A half-filled chain of atoms, one electron per site, can lower its energy by alternating short and long bonds. In the Su-Schrieffer-Heeger model, with hopping $t_0$ in the uniform chain, hopping change $\alpha$ per unit bond length and spring constant $K$, this dimerization survives electronic smearing only below a critical width $\sigma_c$. Read along three vertical lines, to about 5%, the two boundaries give:

| $1/\lambda$ | $\sigma_c/t_0$, Fermi-Dirac | $\sigma_c/t_0$, Gaussian | ratio G/FD |
|---|---|---|---|
| 3 | 0.083 | 0.20 | 2.4 |
| 5 | 0.011 | 0.026 | 2.4 |
| 7 | 0.0015 | 0.0036 | 2.4 |

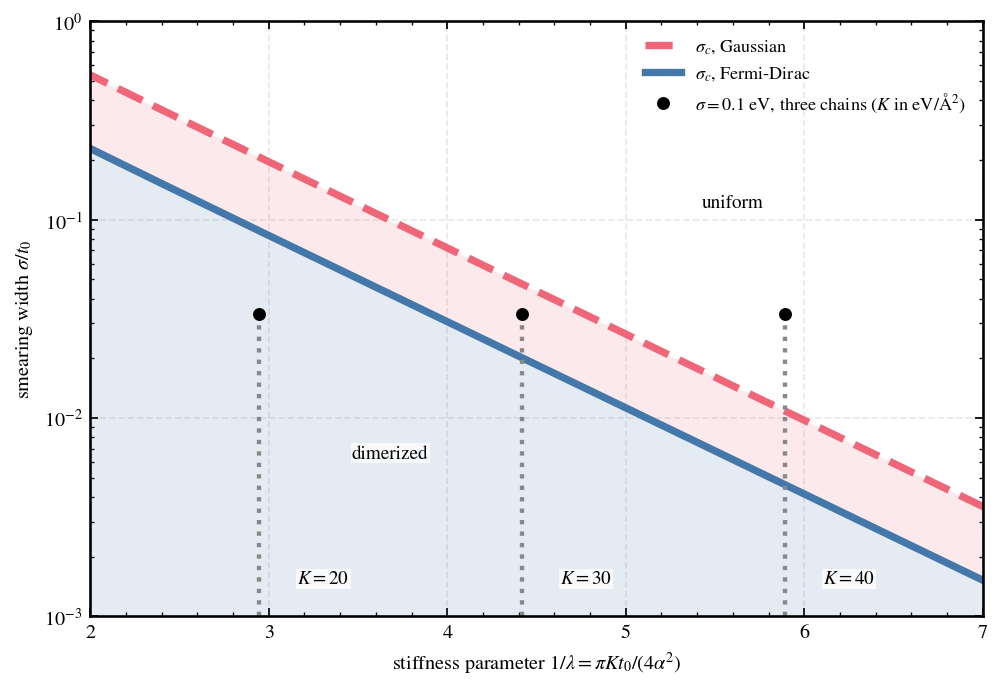

Down either column, each step of 2 in $1/\lambda$ divides $\sigma_c$ by 7.2 to 7.7. That brackets $e^2=7.39$, so

$$\sigma_c = c\,t_0\,e^{-1/\lambda},$$

with $c$ set by the smearing function alone. The reason is a logarithm: the electronic push towards dimerization, per unit displacement, grows as $\ln(t_0/\sigma)$ when the smearing narrows, and at $\sigma_c$ it must equal a spring term proportional to $1/\lambda$.

The last column says more. A constant ratio of 2.4 is also a constant horizontal distance, $\ln 2.4\approx0.9$. Replacing Fermi-Dirac by Gaussian smearing at the same $\sigma$ therefore moves the boundary exactly as far as a fixed change of stiffness would. For the chains marked by dots ($t_0=3$ eV, $\alpha=4$ eV/Å), 10 eV/Å² in $K$ spans 1.47 on the axis, so the salmon band is about 6 eV/Å² wide at any height.

Find the dot inside that band. At $\sigma=0.1$ eV its chain is dimerized with Gaussian smearing and uniform with Fermi-Dirac. Change its $K$ by 6 eV/Å² in either direction and the two functions agree again, on opposite answers for the two directions.

**A new case: $K=50$ eV/Å², same $t_0$ and $\alpha$.** The stiffness parameter is 7.36, beyond the right edge. Continue from the last row with a factor $e^{-0.36}=0.70$:

- Fermi-Dirac: $0.0015\times0.70\times3\ \text{eV}\approx3$ meV
- Gaussian: $0.0036\times0.70\times3\ \text{eV}\approx8$ meV

A width of 5 meV would thus still erase the dimerization in one scheme and keep it in the other. These values hold for an infinite chain, so a numerical test needs a $k$ mesh fine enough to resolve a gap of similar size. They also assume static nuclei and no electron repulsion: the Fermi-Dirac width is a mean-field threshold, not a predicted transition temperature.